# Splitting ratios of Haar-random unitaries: the three-mode mesh

**Result.** Let a triangular mesh of $N$ modes implement a Haar-random unitary. The bar-state power fractions $s$ of its interferometers are independent. For each $k=1,\dots,N-1$, there are $N-k$ interferometers with the density

$$f_k(s)=k(1-s)^{k-1},\qquad 0\le s\le 1 .$$

The case $N=3$ is the smallest with two different densities. It is solved first, then compared with general $N$ and with a model of a projected 128 × 128 thin-film lithium niobate mesh.

## 1. Conventions

- The mesh is lossless and linear. Phase shifters are available on every waveguide between interferometers.
- Bar: light leaves on the waveguide it entered. Cross: it leaves on the neighbouring one.
- Columns of $U$ are output amplitudes for light entering one input.
- Up to outer phases, an interferometer acts on two neighbouring waveguides as

$$R(\theta)=\begin{pmatrix}\cos\theta&-\sin\theta\\ \sin\theta&\cos\theta\end{pmatrix},\qquad s=\cos^2\theta,\quad 0\le\theta\le\pi/2 .$$

Two couplers $\frac{1}{\sqrt2}\begin{pmatrix}1&i\\ i&1\end{pmatrix}$ with arm phase difference $\delta$ between them give

$$M=ie^{i\delta/2}\begin{pmatrix}\sin(\delta/2)&\cos(\delta/2)\\ \cos(\delta/2)&-\sin(\delta/2)\end{pmatrix}.$$

Hence $R(\theta)=-ie^{-i\delta/2}M\,\mathrm{diag}(1,-1)$ with $\theta=(\pi-\delta)/2$, and $s=\sin^2(\delta/2)$. The cross state is $\delta=0$.

## 2. Three modes, three interferometers

Light meets $C$ on waveguides (2,3), then $A$ on (1,2), then $B$ on (2,3). Their bar fractions are $c,a,b$. With $P$ a diagonal phase matrix,

$$U=P\,B\,A\,(1\oplus W),\qquad W=\mathrm{diag}(e^{i\beta_2},e^{i\beta_3})\,R(\theta_C)\,\mathrm{diag}(1,e^{i\gamma}).$$

Parameter count: 3 angles, 3 phases in $P$ and 3 in $W$ make 9, the dimension of $U(3)$.

Input 1 bypasses $C$. Its output powers are

$$p_1=a,\qquad p_2=(1-a)b,\qquad p_3=(1-a)(1-b).$$

**Step 1: the first column.** Under Haar measure the first column $u$ is uniform on the unit sphere of $\mathbb C^3$. It can be drawn as $u=z/|z|$ with independent, identically distributed circular complex Gaussians $z_j$. Scale them so that $x_j=|z_j|^2$ has density $e^{-x_j}$.

Set $x_j=rp_j$ with $p_1+p_2+p_3=1$. The Jacobian is $r^2$, so $(p_1,p_2)$ has the constant density

$$\int_0^\infty r^2e^{-r}\,dr=2 .$$

The map $(a,b)\mapsto(p_1,p_2)$ has Jacobian $1-a$. The density of $(a,b)$ is therefore $2(1-a)$.

**Step 2: the remaining block.** Let $V=PBA$ be fixed by $u$. Then $V^\dagger U=1\oplus W$. Replacing $U$ by $U(1\oplus G)$, with $G$ any fixed $2\times2$ unitary, preserves Haar measure, keeps $u$ and sends $W$ to $WG$. Given $u$, the law of $W$ is thus invariant under right multiplication: $W$ is Haar-random on $U(2)$ and independent of $u$.

The first column of $W$ has powers $c$ and $1-c$. The argument of step 1 with two components gives density $\int_0^\infty re^{-r}dr=1$ for $c$.

**Closed-form solution:**

$$f(a,b,c)=2(1-a)\cdot1\cdot1 .$$

The density factorises, so the three fractions are independent. One device has $k=2$ and two have $k=1$, which is $N-k$ in each case.

Take $s<\varepsilon$ with $\varepsilon=$ 0.1 as the definition of "near cross". Since $\Pr(s<\varepsilon)=1-(1-\varepsilon)^k$:

| Device | $k$ | Density | Mean $s$ | Probability of near cross |
|---|---|---|---|---|
| $A$ | 2 | $2(1-a)$ | 1/3 | 0.190 |
| $B$ | 1 | 1 | 1/2 | 0.1 |
| $C$ | 1 | 1 | 1/2 | 0.1 |

## 3. Check on an entry that uses all three devices

Multiplying out the matrices gives, up to a phase,

$$U_{22}=e^{i\beta_2}\sqrt{abc}-e^{i\beta_3}\sqrt{(1-b)(1-c)} .$$

The difference $\beta_2-\beta_3$ is uniform and independent of the fractions, because the Gaussian components have independent uniform phases. Write $X=abc$ and $Y=(1-b)(1-c)$. Averaging over the phases, then over $f$:

$$\langle|U_{22}|^2\rangle=\langle X+Y\rangle=\tfrac1{12}+\tfrac14=\tfrac13,$$

$$\langle|U_{22}|^4\rangle=\langle X^2+Y^2+4XY\rangle=\tfrac1{54}+\tfrac19+\tfrac1{27}=\tfrac16 .$$

Haar measure is invariant under permutations of rows and columns, so $|U_{22}|^2$ must have the same law as $p_1=a$. That law gives $\int_0^1 2(1-a)a\,da=1/3$ and $\int_0^1 2(1-a)a^2da=1/6$, in agreement.

If $a$ were uniform as well, $\langle|U_{22}|^2\rangle$ would be $3/8$. Three independent uniform fractions therefore do not produce Haar measure.

## 4. General $N$

Apply step 1 to a column of length $n$. The powers have constant density $(n-1)!$ in $(p_1,\dots,p_{n-1})$. The chain of $n-1$ interferometers gives

$$p_j=s_j\prod_{i<j}(1-s_i),\qquad \text{Jacobian}=\prod_{j=1}^{n-1}(1-s_j)^{n-1-j}.$$

Since $(n-1)!=\prod_{j=1}^{n-1}(n-j)$, the joint density is

$$\prod_{j=1}^{n-1}(n-j)(1-s_j)^{n-j-1}.$$

Thus device $j$ has $k=n-j$. Step 2 leaves an independent Haar block of size $n-1$. Repeating it gives columns of length $n=N,N-1,\dots,2$. A given $k$ occurs once in each column with $n\ge k+1$, hence $N-k$ times. This proves the result.

**Pooled density.** For a device picked at random from the $N(N-1)/2$ in the mesh,

$$\rho_N(s)=\frac{2}{N(N-1)}\sum_{k=1}^{N-1}(N-k)\,k(1-s)^{k-1}.$$

Its end values are $\rho_N(0)=(N+1)/3$ at cross and $\rho_N(1)=2/N$ at bar. For $N=3$ it is the straight line $\rho_3=(4-2s)/3$. The mean is

$$\bar s_N=\frac{2\left[(N+1)(H_N-1)-(N-1)\right]}{N(N-1)},\qquad H_N=\sum_{j=1}^N\frac1j .$$

**Share near cross.** With $q=1-\varepsilon$ and $0<\varepsilon<1$, the expected share of devices with $s\ge\varepsilon$ is

$$Q_N=\frac{2}{N(N-1)}\sum_{k=1}^{N-1}(N-k)q^k=\frac{2}{N(N-1)}\left[\frac{(N-1)q}{\varepsilon}-\frac{q^2(1-q^{N-1})}{\varepsilon^2}\right]<\frac{2q}{N\varepsilon}.$$

For fixed $\varepsilon$, $Q_N\to0$ as $N\to\infty$: the expected share near cross tends to one. At $\varepsilon=$ 0.1 the bound guarantees an expected majority near cross for $N\ge4q/\varepsilon=$ 36.

## 5. Three modes against the large mesh

| Quantity | $N=3$ | $N=$ 128 |
|---|---|---|
| Interferometers | 3 | 8128 |
| Pooled density at cross | 4/3 | 43 |
| Pooled density at bar | 2/3 | 0.0156 |
| Mean bar fraction | 0.444 | 0.0547 |
| Expected share with $s<\varepsilon$ | 0.130 | 0.869 |

The three-mode mesh shows the densities, the counts and the independence, but its expected share near cross is below one half. In the large mesh that share is above one half.

At what mesh size does the expected share near cross pass one half? The plot shows $1-Q_N$ at $\varepsilon=$ 0.1, drawn as a continuous curve in $N$, with the lower bound $1-2q/(N\varepsilon)$, cut off at zero. The exact share first exceeds one half at $N=$ 23, while the bound reaches one half only at $N=$ 36.

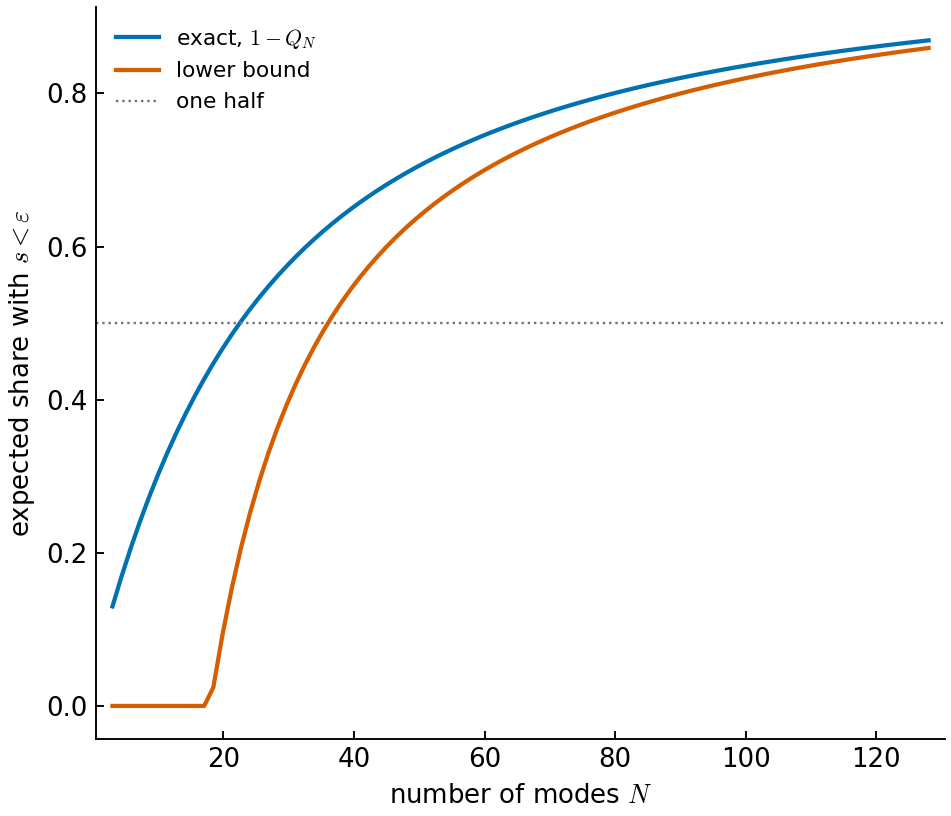

Independence also gives the standard deviation of the share from one Haar draw to the next:

$$\sigma_N=\frac{2}{N(N-1)}\sqrt{\sum_{k=1}^{N-1}(N-k)q^k(1-q^k)} .$$

For $N=$ 128 it is 0.00286.

**Drive voltage.** Let the electro-optic phase be linear, $\delta=\pi V/V_\pi$, with an assumed half-wave voltage $V_\pi=$ 2 V and $0\le V\le V_\pi$. Near cross then means $V<V_\varepsilon$ with

$$V_\varepsilon=\frac{2V_\pi}{\pi}\arcsin\sqrt{\varepsilon} .$$

Here $V_\varepsilon=$ 0.410 V. In this model, the expected share of devices driven below $V_\varepsilon$ is 0.869 for the large mesh and 0.130 for three modes.